Student: My claim is that the mobility of a two-dimensional electron gas facing surface donors must depend on the effective mass m and the permittivity ε. Why would they drop out?

Lecturer: They drop out in a limit, at fixed electron density. First the premises. The electrons have charge −e and fill one parabolic, isotropic subband at zero temperature, with degeneracy 2 from spin. The gas is a sheet of zero thickness at z = 0 with density n per area. The donors are ionised, each with charge +e, and lie in the plane z = −d at independent, uniformly random positions, n_i per area. They are the one source of scattering. Scattering is treated to lowest order (golden rule) and the response to the applied field to first order.

Student: Surface donors have air above them. That produces image charges.

Lecturer: So I add a premise: a thick passivation layer covers the surface, and a single isotropic permittivity ε is assumed for all layers. Then there are no image charges.

STEP 1. THE SCREENED POTENTIAL

Lecturer: Take a sheet of charge σ exp(iq·r) at z = 0, with q > 0. Away from the sheet Laplace's equation gives φ'' = q²φ, so the decaying solution is proportional to exp(−q|z|). Gauss's law requires ε[φ'(0−) − φ'(0+)] = σ, hence

φ = σ exp(−q|z|)/(2εq).   (1)

A donor at distance d therefore gives an electron in the gas the bare energy component −e² exp(−qd)/(2εq), apart from a phase set by the donor's position.

The gas responds with a density change δn = −D U, where U is the total potential energy and D the density of states per area:

D = m/(πħ²).   (2)

Student: That is Thomas–Fermi screening, meant for slowly varying potentials. You will need wavevectors up to 2kF.

Lecturer: The static Lindhard response of a two-dimensional parabolic band at zero temperature equals D for every q ≤ 2kF. Elastic scattering on the Fermi circle has q ≤ 2kF, so the premise covers all the wavevectors we need. By (1), δn adds the energy e²δn/(2εq). Thus

U = −e² exp(−qd)/(2εq) − e²D U/(2εq).

Solving for U gives

U(q) = −(e²/2ε) exp(−qd)/(q + q_TF),   q_TF = e²D/(2ε) = me²/(2πεħ²).   (3)

STEP 2. FROM THE BOLTZMANN EQUATION TO THE MOBILITY

Student: Why may I use a relaxation time at all?

Lecturer: Because the scattering is elastic and its rate W depends on the scattering angle θ evenly. W is also symmetric in k and k', so the Pauli factors cancel: f'(1 − f) − f(1 − f') = f' − f. Write f = f₀ + f₁ in a weak field F. To first order, with velocity v = ħk/m,

−e F·v ∂f₀/∂E = Σ_k' W [f₁(k') − f₁(k)].

Try f₁ = a(E) F·k. In the sum, the part of k' perpendicular to k cancels between θ and −θ, and the parallel part is k cos θ. The right side becomes −f₁/τ, with

1/τ = Σ_k' W (1 − cos θ).   (4)

So f₁ = eτ F·v ∂f₀/∂E, which confirms the trial form. The average of v_x² over directions is v²/2, and −∂f₀/∂E is a delta function at the Fermi energy E_F. The current density is then e²Dτ(vF²/2)F. Since D E_F = n and vF²/2 = E_F/m, it equals (ne²τ/m)F. Dividing its magnitude by neF gives

μ = eτ/m, with τ taken at E_F.   (5)

STEP 3. THE SCATTERING INTEGRAL

Student: There are many donors. Why don't their amplitudes interfere?

Lecturer: They do in any one arrangement; we average over arrangements. For N = n_i A donors in area A, the matrix element is U(q)/A times Σ_j exp(−iq·R_j). In its squared modulus the N diagonal terms each give 1. The cross terms average to zero for q ≠ 0, because the positions are independent and uniform. Hence

W = (2π/ħ)(n_i/A) U(q)² δ(E' − E).

Spin is conserved, so the sum over k' is A m/(4π²ħ²) ∫dE' ∫dθ. Equation (4) becomes

1/τ = [n_i m/(πħ³)] ∫₀^π U(q)² (1 − cos θ) dθ,   q = 2kF sin(θ/2).   (6)

Now change variable to q. We have 1 − cos θ = 2 sin²(θ/2) = q²/(2kF²), and dq = kF cos(θ/2) dθ = kF √(1 − q²/4kF²) dθ. With (3),

1/τ = [n_i m/(2πħ³kF³)] (e²/2ε)² ∫₀^{2kF} q² exp(−2qd) / [(q + q_TF)² √(1 − q²/4kF²)] dq.   (7)

STEP 4. THE LIMIT OF A DISTANT DONOR PLANE

Lecturer: Put x = 2qd, κ = kF d and Q = q_TF d. By (3), (e²/2ε)/q_TF = 1/D = πħ²/m. Equation (7) then reads

1/τ = [πħn_i/(8mκ³)] G,

G = ½ ∫₀^{4κ} x² exp(−x) / [(1 + x/2Q)² √(1 − (x/4κ)²)] dx.   (8)

So far nothing has been dropped. Now let κ and Q both tend to infinity. The integrand tends to x² exp(−x), and ½∫₀^∞ x² exp(−x) dx = 1, so G → 1.

Student: Not so fast. The integrand diverges at x = 4κ, which is backscattering. You can't just take the limit under the integral.

Lecturer: Split the range at x = 2κ. In the upper part x² ≤ 16κ² and exp(−x) ≤ exp(−2κ), while the screening factor is at most 1. The remaining integral of the inverse root is 4κ(π/2 − π/6) = 4πκ/3. The upper part of G is therefore at most (32π/3)κ³ exp(−2κ), which tends to zero.

In the lower part the root is at least √3/2. The integrand of (8) is then bounded by (2/√3)x² exp(−x), which is integrable and independent of κ and Q. Dominated convergence permits the limit there.

With G → 1, equations (5) and (8) give the result:

μ = 8e(kF d)³/(πħn_i),   for kF d ≫ 1 and q_TF d ≫ 1.   (9)

Student: And where did my mass and permittivity go?

Lecturer: In this limit U(q) → −exp(−qd)/D. The permittivity cancels because it weakens the donor's field and the screening by the same factor. As for the mass, U² scales as 1/m² and the density of final states as m, so 1/τ scales as 1/m. By (5) the mobility contains τ/m, and τ scales as m, so the mass cancels.

Student: But kF could hide a mass.

Lecturer: Counting states gives n = 2πkF²/(4π²), so kF = √(2πn), with no mass in it. Both m and ε do remain in the condition q_TF d ≫ 1.

STEP 5. NUMBERS FOR AN AlGaN/GaN MODEL

Student: Then give me a case, with surface donors at 25 nm.

Lecturer: I assume n = 10¹³ cm⁻², n_i = 10¹³ cm⁻² and m = 0.2 electron masses. For the relative permittivity of all layers I use the compiled static value for GaN along c, 10.4 (Ioffe Institute, 300 K). Then

kF = 0.793 nm⁻¹, so κ = kF d = 19.8;
q_TF = 0.727 nm⁻¹, so Q = q_TF d = 18.2.

Equation (9) gives μ = 3.01 × 10⁶ cm²/(V s).

Student: Your κ and Q are finite. What does the full integral say?

Lecturer: Numerical integration of (8) gives G = 0.859. Dividing the limiting mobility by G yields μ = 3.51 × 10⁶ cm²/(V s). Here the limiting formula gives the lower mobility, because G is below 1: the factor (1 + x/2Q)⁻² reduces the integral by more than the inverse root raises it. Both values belong to this model, with remote donors as its one source of scattering.

Step 4 can be seen at work when the full mobility, divided by the limiting value (9), is plotted against d for three effective masses, with n = 10¹³ cm⁻² and a relative permittivity of 10.4 held fixed. The curves lie apart for near donors, highest for the lightest mass, and draw together towards 1 as d grows: this is how the mass drops out. The permittivity drops out in the same way, since m and ε enter G only through the ratio m/ε in q_TF.

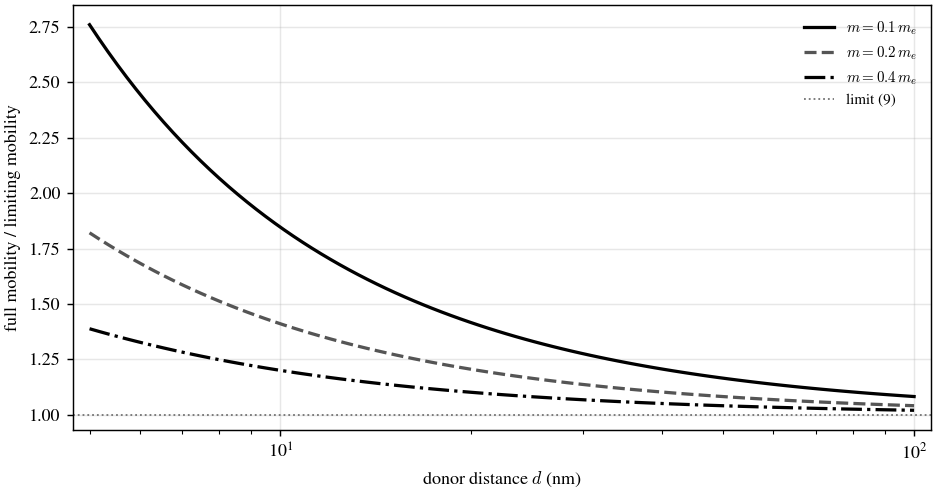

